# Composing two rotations: full angles in place of half angles

## Conventions and setting

Rotations are active and right-handed, fix the origin and act on column vectors. The rotation $R(\phi,\mathbf n)$ turns through $\phi$ about the unit vector $\mathbf n$ and has the trace $1+2\cos\phi$. In a product $R_1R_2$, with $R_i=R(\phi_i,\mathbf n_i)$, the factor $R_2$ acts first. The mirror with unit normal $\mathbf p$ is $M(\mathbf p)=1-2\mathbf p\mathbf p^{\mathsf T}$. We seek the angle $\phi$ and the axis $\mathbf n$ of $R_1R_2$.

The rock-salt structure of NaCl has ions at $(a/2)(h,k,l)$ with integer $h,k,l$: sodium for even $h+k+l$, chlorine for odd. Take for $R_1$ the $C_4$ rotation with $\phi_1=\pi/2$ and $\mathbf n_1=(0,0,1)$, and for $R_2$ the $C_3$ rotation with $\phi_2=2\pi/3$ and $\mathbf n_2=(1,1,1)/\sqrt3$:

$$
R_1:(x,y,z)\mapsto(-y,x,z),\qquad R_2:(x,y,z)\mapsto(z,x,y). \tag{1}
$$

Both preserve the parity of $h+k+l$, so both are symmetries of the crystal. The angle $\theta$ between their axes obeys $\cos\theta=\mathbf n_1\cdot\mathbf n_2=1/\sqrt3$ and equals 54.74°. Their vector product is $\mathbf n_1\times\mathbf n_2=(-1,1,0)/\sqrt3$.

## A wrong attempt

**This attempt is wrong: it uses full angles where half angles belong, and its answer is false.**

The product $M(\mathbf q)M(\mathbf p)$ has determinant $+1$ and fixes the line common to the two mirror planes, so it is a rotation about that line. Define the dihedral angle $\alpha$ and the direction $\mathbf n$ of the line by

$$
\mathbf p\cdot\mathbf q=\cos\alpha,\qquad \mathbf p\times\mathbf q=\sin\alpha\;\mathbf n. \tag{2}
$$

Choose a unit vector $\mathbf m$ perpendicular to both $\mathbf n_1$ and $\mathbf n_2$, and set

$$
\mathbf q=\cos\alpha_1\,\mathbf m+\sin\alpha_1\,\mathbf n_1\times\mathbf m,\qquad
\mathbf p=\cos\alpha_2\,\mathbf m-\sin\alpha_2\,\mathbf n_2\times\mathbf m. \tag{3}
$$

The pair $(\mathbf m,\mathbf q)$ then has the dihedral angle $\alpha_1$ about $\mathbf n_1$, and the pair $(\mathbf p,\mathbf m)$ has $\alpha_2$ about $\mathbf n_2$. Choose these angles so that $R_1=M(\mathbf q)M(\mathbf m)$ and $R_2=M(\mathbf m)M(\mathbf p)$. Since $M(\mathbf m)^2=1$, the shared mirror cancels and $R_1R_2=M(\mathbf q)M(\mathbf p)$.

Crossing with $\mathbf m$ turns $\mathbf n_1$ and $\mathbf n_2$ through the same right angle in their plane, which preserves their scalar and vector products. Also $\mathbf m\times(\mathbf n_i\times\mathbf m)=\mathbf n_i$. Inserting (3) into (2) therefore gives

$$
\begin{aligned}
\cos\alpha&=\cos\alpha_1\cos\alpha_2-\sin\alpha_1\sin\alpha_2\;\mathbf n_1\cdot\mathbf n_2,\\
\sin\alpha\;\mathbf n&=\sin\alpha_1\cos\alpha_2\,\mathbf n_1+\cos\alpha_1\sin\alpha_2\,\mathbf n_2+\sin\alpha_1\sin\alpha_2\,\mathbf n_1\times\mathbf n_2.
\end{aligned} \tag{4}
$$

Now identify each dihedral angle with the angle of the rotation it produces:

$$
\alpha_1=\phi_1,\qquad \alpha_2=\phi_2,\qquad \alpha=\phi.\qquad\text{(wrong)} \tag{5}
$$

For $\phi_1=\pi/2$ and $\phi_2=2\pi/3$, equation (4) becomes

$$
\cos\phi=-\frac{\sqrt3}{2}\cos\theta,\qquad
\sin\phi\;\mathbf n=-\frac12\,\mathbf n_1+\frac{\sqrt3}{2}\,\mathbf n_1\times\mathbf n_2.\qquad\text{(wrong)} \tag{6}
$$

With the NaCl axes, $\cos\phi=-1/2$ and $\sin\phi\;\mathbf n=(-1,1,-1)/2$. The wrong answer is a threefold rotation about $[\bar11\bar1]$:

$$
W:(x,y,z)\mapsto(z,-x,-y).\qquad\text{(wrong)} \tag{7}
$$

## The symptom

Two checks fail to expose the slip. For $\mathbf n_1=\mathbf n_2$, equations (4) and (5) reduce to the addition theorems and give the correct sum $\phi=\phi_1+\phi_2$. Moreover, $W$ preserves the parity of $h+k+l$ and is itself a symmetry of the crystal.

Applying the two maps (1) in succession does expose it:

$$
R_1R_2:(x,y,z)\mapsto(-x,z,y). \tag{8}
$$

This map has trace $-1$ and squares to the identity, whereas $W$ has trace $0$ and order three. The true product is a twofold rotation.

No choice of interaxial angle repairs the disagreement. Setting $\phi=\pi$ in (6) demands $\cos\theta=2/\sqrt3$, which is 1.155 and exceeds one. The attempt thus forbids a fourfold and a threefold rotation to combine into a twofold one, although (8) shows such a combination.

## The faulty line

The fault is line (5); equations (2) to (4) concern mirror normals and make no use of the relation between $\alpha$ and $\phi$.

To find that relation, use polar angles in the plane perpendicular to $\mathbf n$, counted in the right-handed sense. A mirror whose normal lies at $\beta$ reverses the component along the normal, so it sends the direction $\psi$ to $2\beta+\pi-\psi$. The mirror at $\beta_p$ followed by the mirror at $\beta_q=\beta_p+\alpha$ gives

$$
\psi\;\mapsto\;2\beta_q+\pi-(2\beta_p+\pi-\psi)=\psi+2\alpha .
$$

Two mirrors at dihedral angle $\alpha$ produce a rotation through $2\alpha$. Line (5) must read

$$
\alpha_1=\phi_1/2,\qquad \alpha_2=\phi_2/2,\qquad \alpha=\phi/2. \tag{9}
$$

The mirrors of the attempt therefore represented $R_1^2$ and $R_2^2$, and the attempt reported half the angle of their product: $W^2=R_1^2R_2^2$. Since $W^3=1$ in this example, $W=(R_1^2R_2^2)^{-1}$, which explains why the wrong answer belongs to the crystal's point group.

## The mended derivation

Write $c_i=\cos(\phi_i/2)$ and $s_i=\sin(\phi_i/2)$. Inserting (9) into (4) gives the **Euler–Rodrigues composition rule** for $R_1R_2$:

$$
\boxed{\begin{aligned}
\cos\frac\phi2&=c_1c_2-s_1s_2\;\mathbf n_1\cdot\mathbf n_2,\\
\sin\frac\phi2\;\mathbf n&=s_1c_2\,\mathbf n_1+c_1s_2\,\mathbf n_2+s_1s_2\,\mathbf n_1\times\mathbf n_2.
\end{aligned}} \tag{10}
$$

It holds for any two proper rotations about axes through a common point, with $0\le\phi\le2\pi$. Reversing the sign of both right-hand sides replaces $(\phi,\mathbf n)$ by $(2\pi-\phi,-\mathbf n)$, which is the same rotation. If the second right-hand side vanishes, the product is the identity.

For NaCl, $c_1=s_1=1/\sqrt2$, $c_2=1/2$ and $s_2=\sqrt3/2$, so

$$
\cos\frac\phi2=\frac{1-\sqrt3\cos\theta}{2\sqrt2}=0,\qquad
\sin\frac\phi2\;\mathbf n=\frac{(0,0,1)+(1,1,1)+(-1,1,0)}{2\sqrt2}=\frac{(0,1,1)}{\sqrt2}.
$$

The product is the twofold rotation about $[011]$, in agreement with (8).

### Closure fixes the interaxial angle

Let a fourfold and a threefold axis of a lattice meet at an unknown angle $\theta$, and put $u=\sqrt3\cos\theta$. By closure, $R_1R_2$ and $R_1R_2^{-1}$ also map the lattice onto itself. Their matrices in a primitive basis have integer entries, so their traces are integers. Inverting $R_2$ reverses the sign of $s_2$, and (10) gives

$$
1+\operatorname{tr}\left(R_1R_2^{\pm1}\right)=4\cos^2\frac\phi2=\frac{(1\mp u)^2}{2}. \tag{11}
$$

The difference $2u$ and the sum $1+u^2$ of these two integers are integers. Thus $u$ is a rational number with an integer square, hence an integer, and $|u|\le\sqrt3$ leaves $0$ and $\pm1$. The value $u=0$ makes (11) equal to $1/2$ and is excluded. Therefore

$$
\cos\theta=\pm\frac1{\sqrt3},
$$

and $\theta$ is 54.74° or its supplement 125.26°. The two values describe the same pair of lines.

The wrong rule would give the traces $1\mp u$, which are integers for $u=0$ as well as for $u=\pm1$. It would admit perpendicular fourfold and threefold axes, whose product has the true trace $-1/2$ and cannot be a lattice symmetry.

## Size of the error in NaCl

The table compares (7) with (8) for the axes at 54.74°. Positions refer to chlorine neighbours of the sodium ion at the origin and are in units of $a/2$.

| Quantity | Full angles (wrong) | Half angles (correct) |
|---|---|---|
| Rotation angle | 120.0° | 180.0° |
| Axis | $[\bar11\bar1]$ | $[011]$ |
| Trace | $0$ | $-1$ |
| Image of $(1,0,0)$ | $(0,-1,0)$ | $(-1,0,0)$ |
| Image of $(0,1,0)$ | $(0,0,-1)$ | $(0,0,1)$ |
| Image of $(0,0,1)$ | $(1,0,0)$ | $(0,1,0)$ |

The rotation angle is too small by 60.0°, one third of its true value, and the wrong axis is perpendicular to the true one. The rotation that carries the correct images into the wrong ones is

$$
W(R_1R_2)^{-1}:(x,y,z)\mapsto(y,x,-z),
$$

a half-turn about $[110]$.

The rotation angle $\phi$ of $R_1R_2$ is plotted against the interaxial angle $\theta$ for $\phi_1=\pi/2$ and $\phi_2=2\pi/3$, from the correct rule (10) and the wrong rule (6), with the sense of $\mathbf n$ chosen so that $\phi\le\pi$. The two curves meet for parallel and antiparallel axes, which is why a check with a common axis misses the slip. The correct angle reaches 180.0° at the NaCl value $\theta$ = 54.74°, where the wrong rule gives 120.0°; the wrong angle never exceeds 150.0°.

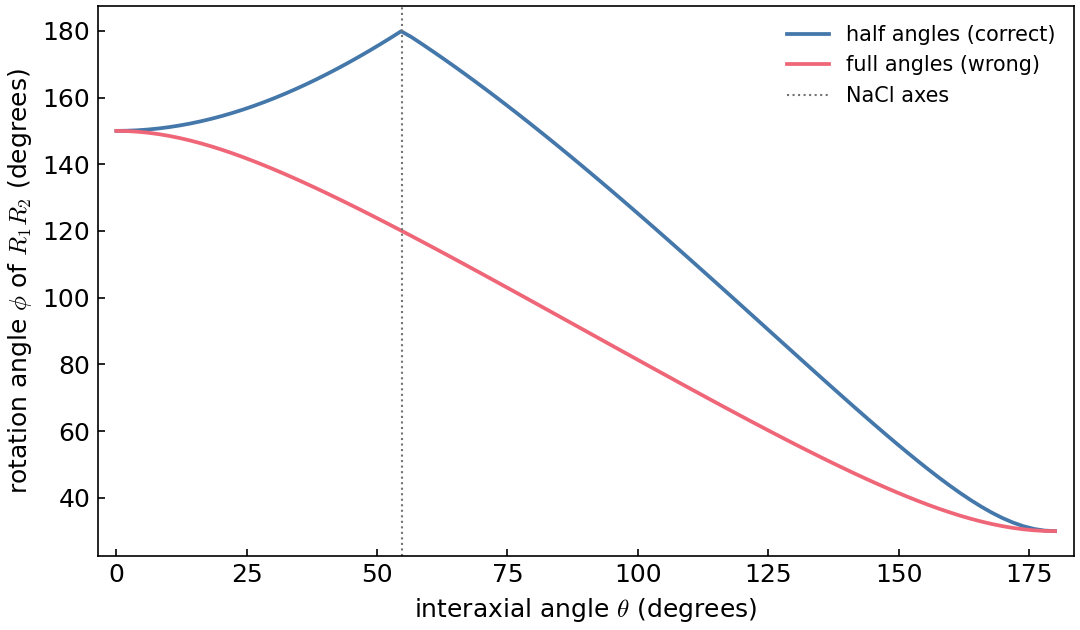

Take the compiled lattice constant $a$ = 5.64 Å (300 K, listed by Wikipedia). The ions that start on the $x$ and $z$ axes then land $a/\sqrt2$ = 3.99 Å from their correct images. The ion that starts on the $y$ axis lands on the opposite side of the sodium ion from its correct image, a full lattice constant of 5.64 Å away.